# Recovering the nuclear charge and a lost energy zero from 2p² and 3d² term energies

**Question**

I have term energies for two electrons in the field of a point charge $Ze$, in the configurations $2p^2$ and $3d^2$. The numbers are made up for an exercise and rounded to two decimals. They follow a non-relativistic model with a fixed nucleus: each energy is the expectation value of the Hamiltonian in a single configuration built from hydrogenic orbitals of charge $Z$. Here $Z$ is a real parameter and need not be an integer. An unknown constant $E_0$ has been added to every entry.

| Configuration | Term | Number of states $g$ | Energy / eV |
|---|---|---|---|
| $2p^2$ | $^3P$ | 9 | −232.74 |
| $2p^2$ | $^1D$ | 5 | −229.14 |
| $2p^2$ | $^1S$ | 1 | −223.53 |
| $3d^2$ | $^3F$ | 21 | −92.97 |
| $3d^2$ | $^3P$ | 9 | −91.36 |
| $3d^2$ | $^1G$ | 9 | −90.93 |
| $3d^2$ | $^1D$ | 5 | −91.58 |
| $3d^2$ | $^1S$ | 1 | −87.88 |

The errors are independent, with a standard deviation of 0.05 eV per entry, rounding included. What are $Z$ and $E_0$, and how uncertain are they?

**Answer**

Take the average energy of each configuration. The two averages give two equations for the two unknowns, and the splittings remain as a check.

### 1. The average energy of $l^N$

A shell has $M=4l+2$ spin-orbitals. With one-electron energy $I$ and $g_{12}=e^2/(4\pi\varepsilon_0r_{12})$, the Hamiltonian within the shell is

$$H=I\sum_a a_a^\dagger a_a+\tfrac12\sum_{abcd}\langle ab|g_{12}|cd\rangle\,a_a^\dagger a_b^\dagger a_d a_c .$$

A determinant with occupations $n_a$ has the diagonal element $NI+\frac12\sum_{ab}n_an_b(J_{ab}-K_{ab})$, where $J_{ab}=\langle ab|g_{12}|ab\rangle$ and $K_{ab}=\langle ab|g_{12}|ba\rangle$. The terms $a=b$ cancel. Two different spin-orbitals are both occupied in a fraction $N(N-1)/[M(M-1)]$ of all determinants, so

$$E_{\rm av}=NI+\frac{N(N-1)}{2M(M-1)}\sum_{ab}(J_{ab}-K_{ab}).$$

Now expand $1/r_{12}$ in multipoles $k$, with Slater integrals $F^k$.

- **Direct sum.** Summed over $m$, the density of the shell is spherical, so $k=0$ alone survives: $\sum J_{ab}=M^2F^0$.
- **Exchange sum.** Equal spins are required, which gives a factor 2. The orthogonality of the 3j symbols then gives
$$\sum_{ab} K_{ab}=2(2l+1)^2\sum_k\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^2F^k .$$
Its $k=0$ part is $MF^0$, because the squared 3j symbol is then $1/(2l+1)$.

Subtracting and dividing by $M(M-1)$ gives

$$E_{\rm av}=NI+\frac{N(N-1)}2\left[F^0-\frac{2l+1}{4l+1}\sum_{k>0}\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^2F^k\right].$$

For $N=2$ the brackets are $F^0-\frac2{25}F^2$ for $p^2$ and $F^0-\frac2{63}(F^2+F^4)$ for $d^2$.

The trace does not depend on the basis. The mean over determinants is therefore also the mean of the term energies with weights $g=(2S+1)(2L+1)$, and this can be formed from your table.

### 2. Hydrogenic integrals

Both orbitals have $l=n-1$. In the variable $x=2Zr/(na_0)$ their radial density is $x^{2n}e^{-x}/(2n)!$. The two orderings of the radii contribute equally to $F^k$, so take $y<x$ twice. Substituting $s=x+y$ and $u=y/s$, the $s$ integral gives $(4n)!$, and $F^k=f_kZE_h$ with

$$f_k=\frac4n\binom{4n}{2n}\int_0^{1/2}u^{2n+k}(1-u)^{2n-k-1}\,du .$$

| | $f_0$ | $f_2$ | $f_4$ |
|---|---|---|---|
| $2p$ | 0.181641 | 0.0878906 | – |
| $3d$ | 0.0860460 | 0.0454210 | 0.0296224 |

With $I=-Z^2E_h/(2n^2)$, the averages in your table should be

$$\bar E_p=E_0+E_h\left(-\tfrac14Z^2+c_pZ\right),\qquad \bar E_d=E_0+E_h\left(-\tfrac19Z^2+c_dZ\right),$$

where $c_p=f_0-\frac2{25}f_2$ for $2p$ is 0.174609, and $c_d=f_0-\frac2{63}(f_2+f_4)$ for $3d$ is 0.0836637.

### 3. Solving for $Z$ and $E_0$

The weighted means of your data are $\bar E_p$ = -230.926 eV and $\bar E_d$ = -91.972 eV. Their difference $D=\bar E_d-\bar E_p$ is free of $E_0$:

$$\frac{D}{E_h}=\frac5{36}Z^2-bZ,\qquad b=c_p-c_d .$$

Since $D>0$, the two roots have opposite signs. The positive one is

$$Z=\frac{18}5\left[b+\sqrt{b^2+\frac{5D}{9E_h}}\right].$$

This gives $Z$ = 6.3998. Putting it back into the equation for $\bar E_p$ gives $E_0$ = 17.29 eV.

The $2p^2$ curve rises more steeply than the $3d^2$ curve, so the two cross at a well-defined point. Each curve shows the $E_0$ that one configuration's equation requires for a trial value of $Z$, with $\bar E_p$ and $\bar E_d$ held at the weighted means of your data. Only at the crossing do both means give the same $E_0$, and its coordinates are the solution just found.

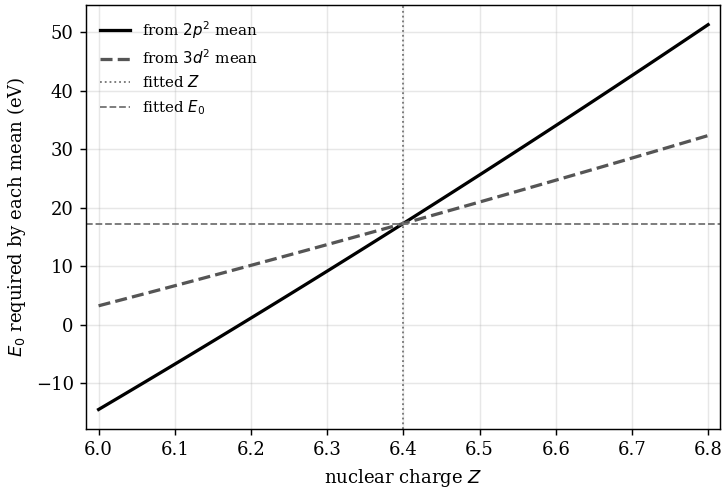

### 4. How the errors carry through

For independent errors of standard deviation $\sigma$, a weighted mean has

$$\sigma_{\bar E}=\sigma\,\frac{\sqrt{\sum g^2}}{\sum g},$$

which is 0.034 eV for $2p^2$ and 0.028 eV for $3d^2$. Define the slopes

$$G_p=E_h\left(c_p-\tfrac12Z\right),\qquad G_d=E_h\left(c_d-\tfrac29Z\right),\qquad S=G_d-G_p .$$

To first order in the errors, the two equations for the means become $\delta\bar E_p=\delta E_0+G_p\,\delta Z$ and $\delta\bar E_d=\delta E_0+G_d\,\delta Z$. Solving them,

$$\delta Z=\frac{\delta\bar E_d-\delta\bar E_p}{S},\qquad
\delta E_0=\frac{G_d\,\delta\bar E_p-G_p\,\delta\bar E_d}{S}.$$

The two means share no data, so their errors are independent and

$$\sigma_Z=\frac{\sqrt{\sigma_p^2+\sigma_d^2}}{S},\qquad
\sigma_{E_0}=\frac{\sqrt{G_d^2\sigma_p^2+G_p^2\sigma_d^2}}{S}.$$

Here $\sigma_p$ and $\sigma_d$ are the two values of $\sigma_{\bar E}$, and $S$ = 45.90 eV. The result is

- **$Z$ = 6.3998 ± 0.0010**
- **$E_0$ = 17.29 ± 0.06 eV**

The larger part of $\sigma_{E_0}$ comes from the $3d^2$ mean, although that mean has the smaller error: its error is multiplied by the steeper slope $G_p$.

The two results are not independent. Their covariance is

$$\operatorname{cov}(Z,E_0)=-\frac{G_d\sigma_p^2+G_p\sigma_d^2}{S^2},$$

which is a correlation coefficient of 0.92. Keep it if you use both parameters to predict another energy.

### 5. Do the splittings agree?

For a term of $l^2$, where $L+S$ is even, tensor recoupling gives

$$E(L)=2I+F^0+(-1)^L(2l+1)^2\sum_{k>0}\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^2\begin{Bmatrix}l&l&L\\l&l&k\end{Bmatrix}F^k .$$

In $2p^2$ this makes $E(^1S)-E(^3P)=\frac35F^2$, which contains neither $E_0$ nor $I$. Your splitting then gives a second estimate, $Z$ = 6.42 ± 0.05. It agrees with the first within its own standard deviation, which is 51 times that of the estimate from the averages.

With the fitted $Z$ and $E_0$, the same formula reproduces all eight entries. The largest deviation is 1.1 $\sigma$.

The exchange part of the averages matters here. If you kept $F^0$ alone in both brackets, $Z$ would come out higher by 0.0177, or 18 times $\sigma_Z$.